# Room-temperature pressure of a sealed cavity

If a cavity is bonded shut in nitrogen at 1 bar and 400 °C, cooling at constant volume alone would bring its pressure below 1 bar at room temperature. Two further processes shift the pressure: the walls take up part of the nitrogen, and they release other molecules. For a rigid cavity the three effects combine to

$$
p=(1-y)\,p_b\,\frac{T_0}{T_b}+\frac{s\,k_B T_0}{h}.
$$

This page derives the formula twice, first from a molecule count at two moments and then from wall collisions followed through time. It then lists what each route assumes and shows how to read $y$ and $s$ from pressures.

## Symbols and conventions

All pressures are absolute and all temperatures in formulas are in kelvin.

- $p_b$, $T_b$: pressure and temperature of the gas at the moment of sealing, when exchange with the bond chamber stops.
- $T_0$: temperature at which the final pressure $p$ is wanted.
- $A$: footprint area of the cavity. $V$: its volume.
- $h=V/A$: depth. With vertical side walls this is the distance from floor to lid. With sloped walls it is the mean depth over the footprint.
- $y$: fraction of the molecules enclosed at sealing that is missing from the gas at the end.
- $s$: number of released molecules present in the gas at the end, divided by $A$.

The *fill* is the gas enclosed at sealing. The *released gas* is everything that enters the cavity later. Each molecule belongs to one of the two groups by its origin, so a nitrogen molecule that comes out of a wall after sealing, without having been part of the fill, counts in $s$.

The word "net" needs care here. The number $s$ is net of released molecules that a wall has taken up again. It is not net of lost fill, because the factor $1-y$ already accounts for that loss. If a fill molecule reacts at a wall and the reaction gives off a gas, the lost molecule counts in $y$ and the gaseous product counts in $s$.

The area in $s$ is the footprint, whichever surfaces release the gas. Molecules from the side walls, the lid and the bond frame are added up first, and the sum is divided by $A$.

## The example

The cavity is 100 µm deep. Sealing takes place at $T_b=$ 673.15 K, and room temperature is set to 25 °C, so $T_0=$ 298.15 K. The model needs two more parameters. The consumed fraction is assumed to be $y=$ 0.02, and the release is assumed to be $s=$ 10¹⁵ cm$^{-2}$. Results that contain these two values belong to the model cavity.

## Route 1: count the molecules at two moments

This route compares the state at sealing with the final state. It uses the ideal gas law, $pV=Nk_BT$, in both.

**Step 1: the fill at sealing.** The cavity has volume $V=Ah$. The number of enclosed molecules is therefore

$$
N_b=\frac{p_b A h}{k_B T_b}.
$$

Dividing by the footprint gives the number of fill molecules per unit of footprint area:

$$
\sigma_b=\frac{N_b}{A}=\frac{p_b h}{k_B T_b}.
$$

For the example, $\sigma_b=$ 1.08 × 10¹⁷ cm$^{-2}$. This number has the same unit as $s$, so the two can be compared directly.

**Step 2: the molecules at the end.** A fraction $y$ of the fill is gone, which leaves $(1-y)N_b$ molecules. The released gas adds $sA$ molecules. The total is

$$
N=(1-y)N_b+sA=A\left[(1-y)\sigma_b+s\right].
$$

In the example the bracket equals 1.06 × 10¹⁷ cm$^{-2}$.

**Step 3: the final pressure.** A mixture of ideal gases obeys the ideal gas law with the total number of molecules. The volume is still $Ah$, and the temperature is now $T_0$:

$$
p=\frac{Nk_BT_0}{Ah}
=\frac{k_BT_0}{h}\left[(1-y)\sigma_b+s\right].
$$

The footprint has cancelled. Two cavities of equal depth, $y$ and $s$ thus reach the same pressure whatever their footprints.

**Step 4: insert the count from step 1.** With $\sigma_b=p_bh/(k_BT_b)$ the first term becomes

$$
\frac{k_BT_0}{h}\,(1-y)\,\frac{p_bh}{k_BT_b}
=(1-y)\,p_b\,\frac{T_0}{T_b}.
$$

The depth cancels in this term because a deeper cavity encloses more fill in proportion to its volume. In the second term nothing cancels the depth, since $s$ is a number per area. The sum of the two terms is

$$
p=(1-y)\,p_b\,\frac{T_0}{T_b}+\frac{s\,k_BT_0}{h}.
$$

**Numbers.** Cooling alone, with $y=0$ and $s=0$, would give 44.29 kPa. With the assumed consumption the fill contributes 43.41 kPa. The assumed release contributes 0.412 kPa. The model cavity therefore ends at $p=$ 43.82 kPa.

## Route 2: follow the wall collisions through time

This route does not start from the ideal gas law, and it never counts the fill. It obtains the pressure from the momentum that molecules transfer to the lid, and then follows that pressure from sealing to the final state.

**Step 1: pressure from collisions.** Let $z$ point from the floor to the lid. Consider one species with molecular mass $m$ and number density $n$. At temperature $T$ the velocity component $v_z$ follows the Maxwell distribution

$$
f(v_z)=\sqrt{\frac{m}{2\pi k_BT}}\;
\exp\!\left(-\frac{m v_z^2}{2k_BT}\right).
$$

Molecules with $v_z>0$ move toward the lid. Those with velocities between $v_z$ and $v_z+dv_z$ arrive at a rate $n f v_z\,dv_z$ per unit area, and each delivers the momentum $mv_z$. The arriving molecules thus exert the pressure

$$
\int_0^\infty n\,m v_z^2 f(v_z)\,dv_z=\tfrac12 nk_BT.
$$

Molecules with $v_z<0$ come from the lid. Each one pushes the lid back with the momentum $m|v_z|$ as it leaves. Since $f$ is even in $v_z$, the recoil also contributes $\tfrac12nk_BT$. The species exerts the pressure

$$
p_i=n_ik_BT.
$$

The mass has dropped out. Light and heavy released molecules therefore count equally, and $s$ needs no breakdown by species. The momentum transfers of different species add, so the total pressure is $p=p_f+p_r$, where $f$ marks the fill and $r$ the released gas.

**Step 2: balance of the fill.** Let $\lambda(t)$ be the net fraction of the fill lost per unit time, so that

$$
\frac{dn_f}{dt}=-\lambda\,n_f .
$$

The rate $\lambda$ may vary with time in any integrable way, for instance because the cavity cools. Differentiating $p_f=n_fk_BT$ with the product rule gives

$$
\frac{dp_f}{dt}=\left(\frac1T\frac{dT}{dt}-\lambda\right)p_f .
$$

Division by $p_f$ turns both sides into derivatives that can be integrated at once:

$$
\frac{d\ln p_f}{dt}=\frac{d\ln T}{dt}-\lambda .
$$

Sealing is at $t=0$, with $p_f=p_b$ and $T=T_b$. The final state is at $t=t_1$, with $T=T_0$. Integration between the two yields

$$
p_f(t_1)=p_b\,\frac{T_0}{T_b}\,
\exp\!\left(-\int_0^{t_1}\lambda\,dt\right).
$$

The same integration applied to $n_f$ shows what the exponential means:

$$
\frac{n_f(t_1)}{n_f(0)}
=\exp\!\left(-\int_0^{t_1}\lambda\,dt\right)=1-y .
$$

The last equality is the definition of $y$ at fixed volume. Hence $p_f(t_1)=(1-y)\,p_bT_0/T_b$.

**Step 3: balance of the released gas.** Let $g(t)$ be the number of molecules released per unit time and footprint area, minus the released molecules taken up again. They spread over the depth $h$, so

$$
h\,\frac{dn_r}{dt}=g,\qquad n_r(0)=0 .
$$

With $p_r=n_rk_BT$ the pressure obeys

$$
\frac{dp_r}{dt}=\frac{p_r}{T}\frac{dT}{dt}+\frac{k_BT}{h}\,g .
$$

The first term on the right describes the cooling of gas already released. It disappears when the equation is written for $p_r/T$:

$$
\frac{d}{dt}\!\left(\frac{p_r}{T}\right)=\frac{k_B}{h}\,g .
$$

Integration from $0$ to $t_1$ gives

$$
p_r(t_1)=\frac{k_BT_0}{h}\int_0^{t_1}g\,dt=\frac{s\,k_BT_0}{h},
$$

because the time integral of the net release rate is the number per footprint area present at the end, which is $s$.

**Step 4: add the two parts.**

$$
p=p_f(t_1)+p_r(t_1)
=(1-y)\,p_b\,\frac{T_0}{T_b}+\frac{s\,k_BT_0}{h}.
$$

The temperature history $T(t)$ enters through its end values, and the rates $\lambda$ and $g$ enter through their integrals. A molecule released at $T_b$ and a molecule released later during cooling therefore add the same amount to the pressure at $T_0$.

## What each route assumes

Both routes share these premises:

- The gas is ideal in the states where its pressure is evaluated.
- The volume in the final state equals the volume at sealing.
- The gas has one uniform temperature in each of these two states.
- All molecules counted in $s$ are in the gas phase at $T_0$. Molecules that have condensed on a wall are excluded from $s$.

They differ in what they need beyond that:

| Question | Route 1 | Route 2 |
|---|---|---|
| Where does the pressure law come from? | Ideal gas law, taken as given | Derived from the Maxwell distribution and momentum transfer |
| When must the gas be ideal and uniform? | At sealing and at the end | At every moment in between as well |
| When must the volume equal $Ah$? | At sealing and at the end | At every moment in between as well |
| What must be known about the processes? | Their final molecule counts | Rates $\lambda(t)$ and $g(t)$ that can be integrated |
| Which values of $y$ are covered? | $y\le1$ | $y<1$, since $\ln p_f$ requires some fill to remain |

Route 2 has one more premise. Uptake and release must be slow enough to leave the velocity distribution Maxwellian at the wall temperature, because step 1 uses the same distribution for arriving and leaving molecules.

Route 1 therefore needs fewer premises about the time between sealing and measurement. A lid that bends during cooling and returns to its original shape is compatible with route 1, but not with route 2 as written. Route 2 in return gives the pressure at every intermediate time once $T(t)$, $\lambda(t)$ and $g(t)$ are known.

## Using the result

### Which effect wins

Consumption lowers the pressure and release raises it. They cancel when $s=y\sigma_b$, that is, when

$$
s=\frac{y\,p_b h}{k_BT_b}.
$$

For the model cavity this balance lies at 2.15 × 10¹⁵ cm$^{-2}$. The assumed release is smaller, so the final pressure lies below the value for cooling alone. Cooling accounts for more than nine tenths of the total drop from $p_b$ to $p$ in this model.

### One pressure gives one combination

Route 1 can be written as

$$
p=p_b\frac{T_0}{T_b}+\frac{k_BT_0}{h}\,(s-y\sigma_b).
$$

A single pressure reading at known $p_b$, $T_b$, $T_0$ and $h$ fixes the difference $s-y\sigma_b$. It cannot separate $y$ from $s$, since raising $y$ by $\Delta y$ and $s$ by $\sigma_b\Delta y$ leaves $p$ unchanged. Measuring the same cavity at another temperature does not help if no molecules are exchanged with the walls in between: both terms are then proportional to the temperature of measurement.

The difference $s'=s-y\sigma_b$ is the net change of all gas molecules per footprint area. Whoever works with $s'$ must drop the factor $1-y$. Keeping it would subtract the consumed fill twice and make the pressure too low by $y\,p_bT_0/T_b$, which is 0.886 kPa in the model.

### Two depths

Take two cavities with depths $h_1$ and $h_2$, sealed together and read at the same $T_0$. What their pressures reveal depends on how consumption scales with depth.

**Case A: equal $y$ and equal $s$.** The fill terms are equal and cancel in the difference of the pressures, so

$$
s=\frac{p_1-p_2}{k_BT_0\,(1/h_1-1/h_2)} .
$$

Multiplying each pressure by its depth makes the release terms equal instead. They cancel in the difference, which gives

$$
1-y=\frac{T_b}{p_bT_0}\,\frac{h_1p_1-h_2p_2}{h_1-h_2}.
$$

**Case B: equal consumption per footprint area.** Let each unit of footprint consume $c$ fill molecules at both depths. Then $y=c/\sigma_b=c\,k_BT_b/(p_bh)$ is larger in the shallower cavity, and

$$
p=p_b\frac{T_0}{T_b}+\frac{(s-c)\,k_BT_0}{h}.
$$

Here even two depths reveal no more than $s-c$.

The table evaluates both cases with the assumed parameters. The value of $c$ is chosen so that the cases agree at the depth of the example.

| Depth (µm) | $p$ in case A (kPa) | $p$ in case B (kPa) |
|---|---|---|
| 25.0 | 45.05 | 42.39 |
| 50.0 | 44.23 | 43.34 |
| 100 | 43.82 | 43.82 |
| 200 | 43.61 | 44.05 |

In case A the shallow cavity has the higher pressure. In case B it has the lower one, because here $c$ exceeds $s$.

The plot below shows both cases against depth for sealing at 1 bar and 400 °C and reading at 25 °C, with $s=$ 10¹⁵ cm$^{-2}$ in both, $y=$ 0.02 in case A and $c=$ 2.15 × 10¹⁵ cm$^{-2}$ in case B. The curves meet at the example's depth of 100 µm. With increasing depth, case A falls through the pressure for cooling alone, whereas case B rises toward it from below.

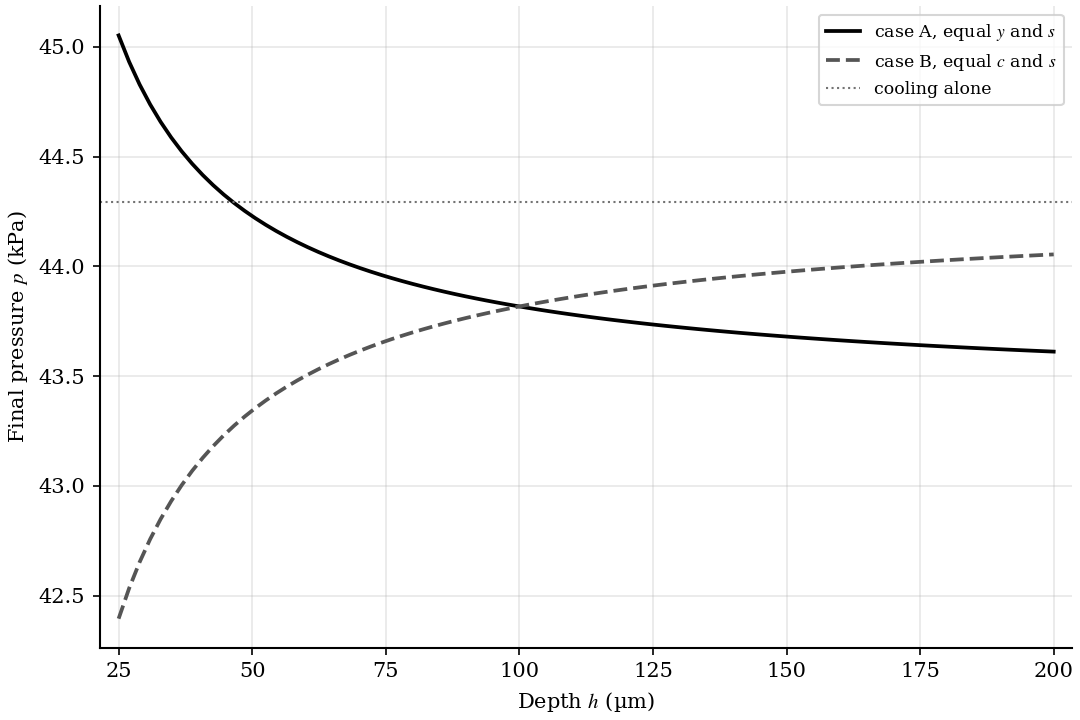

This contrast gives a test of the premise. If the case A formulas are applied to case B pressures, they return $y=0$ and an apparent release $s-c$. A negative apparent release contradicts the definition of $s$ as a number of molecules present, so it rules out case A. If $s$ exceeds $c$, the apparent release is positive and the contradiction does not appear. The two depths then leave the choice between the cases open, and $c$ has to be determined separately.